\section*{Question: What does the proximity effect do to the loop resistance of a signal--return via pair?}

I have two equal tungsten through-silicon vias side by side. One carries the signal current and the other carries the same current back. They are 10 $\mu$m in diameter at a pitch of 15 $\mu$m, and the frequency is 100 GHz. If I spread the current evenly around each via, I get a loop resistance per length of $R_s/(\pi a)$, where $a$ is the via radius and $R_s$ the surface resistance. But the two currents crowd towards the facing sides. By what factor does that raise the resistance, and how do I derive it?

\section*{Answer}

For pitch $p$ (axis to axis) the loop resistance per length is
\begin{equation}
R'=\frac{R_s}{\pi a}\,F,\qquad F=\frac{1}{\sqrt{1-(2a/p)^2}} .
\label{result}
\end{equation}
The problems below build this up, each with its solution, and the last one puts in your dimensions.

\textbf{Premises.} The vias are straight, parallel, solid cylinders of resistivity $\rho$ and permeability $\mu_0$. Currents and fields do not vary along the axis $z$. The medium outside has permeability $\mu_0$ and carries no current along $z$, neither conduction nor displacement current. Displacement current in the metal is dropped. The skin depth $\delta$ is much less than both $a$ and the gap $g=p-2a$, and results are given to leading order in $\delta$.

\textbf{Conventions.} Phasors are peak amplitudes with time factor $e^{j\omega t}$, so the mean power lost per length is $\tfrac12R'|I|^2$. The signal via is centred at $x=h$ with $h=p/2$ and carries $+I$ along $z$. The return via is centred at $x=-h$ and carries $-I$.

\subsection*{Problem 1: loss in the skin layer}

A flat metal surface carries a total current $K$ per unit width. Find the mean power lost per area.

\textbf{Solution.} Let $\xi$ be the depth below the surface. Faraday's and Amp\`ere's laws, with $E=\rho J$, give
\begin{equation}
\frac{d^2J}{d\xi^2}=\frac{j\omega\mu_0}{\rho}J=\frac{2j}{\delta^2}J,\qquad
\delta=\sqrt{\frac{2\rho}{\omega\mu_0}} .
\end{equation}
Since $(1+j)^2=2j$, the solution that decays inward is $J=J_0e^{-(1+j)\xi/\delta}$. Integration over depth gives
\begin{equation}
K=\frac{J_0\delta}{1+j},\qquad |K|^2=\frac{|J_0|^2\delta^2}{2}.
\end{equation}
The mean power lost per area is
\begin{equation}
\frac{\rho}{2}\int_0^\infty|J|^2d\xi=\frac{\rho|J_0|^2\delta}{4}=\frac12R_s|K|^2,\qquad R_s=\frac{\rho}{\delta}.
\label{loss}
\end{equation}
Because $\delta\ll a$, this flat-surface law holds to leading order at each point of a via's surface. What remains is to find how $K$ is distributed around the via.

\subsection*{Problem 2: the field outside the vias}

Find the boundary condition at the metal and the magnetic field that satisfies it.

\textbf{Solution.} The tangential field decays into the metal as $Ke^{-(1+j)\xi/\delta}$, so the layer carries a magnetic flux $\mu_0K\delta/(1+j)$ around the via, per unit length along $z$. If this flux changes with arc length $s$, the difference must pass through the surface:
\begin{equation}
|B_n|=\frac{\mu_0\delta}{\sqrt2}\left|\frac{dK}{ds}\right| .
\label{bn}
\end{equation}
To leading order in $\delta$ the normal field is therefore zero. With $\mathbf B=\nabla\times(A\hat{\mathbf z})$, this means that $A$ is constant on each via's surface. Outside, $\nabla^2A=0$.

Try the potential of two line currents, $+I$ at $x=b$ and $-I$ at $x=-b$:
\begin{equation}
A=\frac{\mu_0I}{4\pi}\ln\frac{r_2^2}{r_1^2},
\label{pot}
\end{equation}
where $r_1$ and $r_2$ are the distances from $x=b$ and $x=-b$. Choose $b=\sqrt{h^2-a^2}$. A point on the signal via's surface is $x=h+a\cos\theta$, $y=a\sin\theta$, with $\theta=0$ on the far side and $\theta=\pi$ facing the return via. There, using $a^2=(h-b)(h+b)$,
\begin{align}
r_1^2&=(h-b)^2+a^2+2a(h-b)\cos\theta=2(h-b)(h+a\cos\theta),\\
r_2^2&=(h+b)^2+a^2+2a(h+b)\cos\theta=2(h+b)(h+a\cos\theta).
\end{align}
The ratio $r_2^2/r_1^2=(h+b)/(h-b)$ does not depend on $\theta$, so $A$ is constant on the surface. By symmetry it is constant on the other via too. Each line current lies inside its via, because $(h-b)^2<(h-b)(h+b)=a^2$, so the enclosed currents are $\pm I$ as required.

The solution is unique up to an additive constant. The difference $u$ of two solutions with decaying fields is harmonic, constant on each surface, and belongs to zero net current in each via. Green's identity then gives $\int|\nabla u|^2dS=0$ over the outside region, so both solutions have the same field.

\subsection*{Problem 3: the surface current}

Find $K(\theta)$ on the signal via and check that (\ref{bn}) is small.

\textbf{Solution.} By Amp\`ere's law $K$ equals the tangential field at the surface, $K=-(1/\mu_0)\,\partial A/\partial r$ at $r=a$, where $r$ is the distance from the via's axis. Differentiating (\ref{pot}) gives
\begin{equation}
K=-\frac{I}{4\pi}\,\frac{1}{h+a\cos\theta}\left[\frac{a}{h+b}-\frac{a}{h-b}\right]
=\frac{I\,b}{2\pi a\,(h+a\cos\theta)} .
\label{K}
\end{equation}
The current is densest at $\theta=\pi$, on the side that faces the other via. The ratio of the facing to the far density is $(h+a)/(h-a)$.

For the boundary condition, (\ref{K}) gives
\begin{equation}
\frac1K\left|\frac{dK}{ds}\right|=\frac{|\sin\theta|}{h+a\cos\theta}\le\frac1b ,
\end{equation}
with equality at $\cos\theta=-a/h$. Hence $|B_n|/(\mu_0K)\le\delta/(\sqrt2\,b)$. Since $b^2=(h-a)(h+a)=\tfrac g2\left(\tfrac g2+2a\right)>ga$, the length $b$ exceeds the smaller of $a$ and $g$. The condition that $\delta$ be much less than both therefore makes the normal field small everywhere on the surface.

\subsection*{Problem 4: the share on the facing half}

What fraction of the current flows on the half of the surface with $\cos\theta<0$?

\textbf{Solution.} With $t=\tan(\theta/2)$,
\begin{equation}
\int_0^{\pi/2}\frac{d\theta}{h+a\cos\theta}=\int_0^1\frac{2\,dt}{(h+a)+(h-a)t^2}
=\frac2b\arctan\sqrt{\frac{h-a}{h+a}} .
\end{equation}
The far half consists of two such quarters. Multiplying by $b/(2\pi)$ gives its share, and the rest is the facing share:
\begin{equation}
S=1-\frac2\pi\arctan\sqrt{\frac{h-a}{h+a}}=\frac2\pi\arctan\sqrt{\frac{h+a}{h-a}} .
\label{share}
\end{equation}
As $h/a\to\infty$ this tends to $1/2$, the value for an even distribution.

\subsection*{Problem 5: the loop resistance}

Add up the loss on both vias.

\textbf{Solution.} The total current on the signal via is $I$, so integrating (\ref{K}) around it gives
\begin{equation}
\int_0^{2\pi}\frac{d\theta}{h+a\cos\theta}=\frac{2\pi}{b}=\frac{2\pi}{\sqrt{h^2-a^2}} .
\end{equation}
This holds for every $h>a$. Differentiating with respect to $h$ at fixed $a$ and changing sign,
\begin{equation}
\int_0^{2\pi}\frac{d\theta}{(h+a\cos\theta)^2}=\frac{2\pi h}{b^3} .
\end{equation}
By symmetry both vias lose the same power. From (\ref{loss}),
\begin{equation}
\frac12R'|I|^2=2\cdot\frac{R_s}{2}\int_0^{2\pi}|K|^2a\,d\theta
=R_s|I|^2\,\frac{b^2}{4\pi^2a}\,\frac{2\pi h}{b^3},
\end{equation}
and therefore
\begin{equation}
R'=\frac{R_s}{\pi a}\,\frac hb=\frac{R_s}{\pi a}\,\frac{1}{\sqrt{1-(2a/p)^2}} ,
\label{R}
\end{equation}
which is (\ref{result}).

\subsection*{Problem 6: the same resistance from the inductance}

Obtain (\ref{R}) again without integrating $K^2$.

\textbf{Solution.} Take a real, steady amplitude $I$ with the field kept outside the metal. The flux between the vias per length is the difference of $A$ between their surfaces, so the external inductance per length is
\begin{equation}
L'=\frac{\mu_0}{2\pi}\ln\frac{h+b}{h-b}=\frac{\mu_0}{\pi}\,\mathrm{arcosh}\frac ha .
\end{equation}
Now shrink both radii by a small $\eta$ at fixed $I$ and fixed axes. The field changes from $\mathbf H$ to $\mathbf H+\mathbf q$, and the magnetic energy per length changes by
\begin{equation}
\Delta W=\eta\,\frac{\mu_0}{2}\oint K^2ds+\int\mathbf B\cdot\mathbf q\,dS+O(\eta^2),
\end{equation}
where the first integral runs over both original surfaces and the second over the region outside them. Since $\nabla\times\mathbf q=0$, the second integrand is the divergence of $A\hat{\mathbf z}\times\mathbf q$. Its integral reduces to the constant $A$ on each surface times the circulation of $\mathbf q$, which is zero because the currents are fixed. The contribution from a distant circle vanishes as well, because $A$ and $\mathbf q$ both decay there.

Setting $\Delta W=\tfrac12I^2[L'(a-\eta)-L'(a)]$ and letting $\eta\to0$,
\begin{equation}
\oint K^2ds=-\frac{I^2}{\mu_0}\frac{dL'}{da}=\frac{I^2}{\pi}\,\frac{h}{ab} .
\end{equation}
Since $R'I^2=R_s\oint K^2ds$, this reproduces (\ref{R}).

\subsection*{Problem 7: wide pitch and narrow gap}

Find the leading behaviour of $F$ for $p\gg a$ and for $g\ll a$.

\textbf{Solution.} Expanding the square root for small $a/p$,
\begin{equation}
F=1+\frac{2a^2}{p^2}+O\!\left(\frac{a^4}{p^4}\right).
\end{equation}
The first correction falls as the square of the pitch. For the other limit write $p=g+2a$:
\begin{equation}
F=\frac{g+2a}{\sqrt{g(g+4a)}}\;\longrightarrow\;\sqrt{\frac ag}\qquad(g\ll a).
\end{equation}
The premise $\delta\ll g$ still applies here, so this growth is derived for gaps that stay much wider than the skin depth.

The full factor $F$ lies above both limiting forms throughout, close to $\sqrt{a/g}$ at narrow gaps and to $1+2a^2/p^2$ at wide ones. All three are plotted against $g/a$, the only parameter of $F$, for a skin depth much less than both $a$ and $g$. At the marked ratio of your via pair, the wide-pitch form gives 1.22 where the full factor is 1.34.

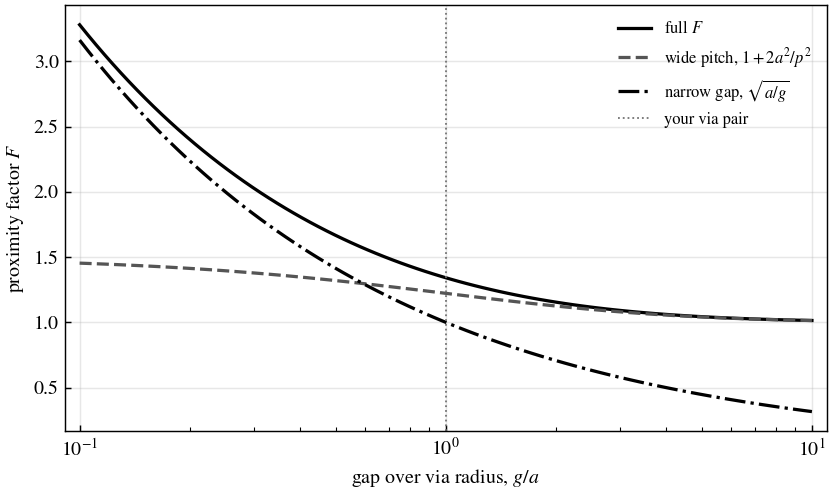

\subsection*{Problem 8: your via pair}

Evaluate the loop resistance for a diameter of 10 $\mu$m, a pitch of 15 $\mu$m and 100 GHz.

\textbf{Solution.} In place of tungsten I use a model metal with an assumed resistivity of 0.1 $\Omega\,\mu$m and permeability $\mu_0$. The resistances below belong to this model metal. The factor $F$ depends on the geometry alone.

The radius is 5.0 $\mu$m and the gap is 5.0 $\mu$m. The skin depth and surface resistance are
\begin{equation}
\delta=\sqrt{\frac{\rho}{\pi f\mu_0}}=0.503\ \mu\mathrm{m},\qquad
R_s=\frac\rho\delta=0.199\ \Omega .
\end{equation}
The skin depth is less than one fifth of both the radius and the gap. The bound from Problem 3 on the neglected normal field is $\delta/(\sqrt2\,b)=0.0637$.

The proximity factor is
\begin{equation}
F=\frac{1}{\sqrt{1-(2a/p)^2}}=1.34 .
\end{equation}
By (\ref{share}), 73.2 percent of each via's current flows on its facing half. The density at the nearest point is 5 times that at the farthest point.

With an even distribution the loop resistance would be $R_s/(\pi a)=12.6\ \Omega/\mathrm{mm}$. With the proximity factor it is
\begin{equation}
R'=\frac{R_s}{\pi a}F=17.0\ \Omega/\mathrm{mm} .
\end{equation}
This is the resistance of signal and return via together, per millimetre of via length. For your geometry the proximity effect raises it by 34.2 percent.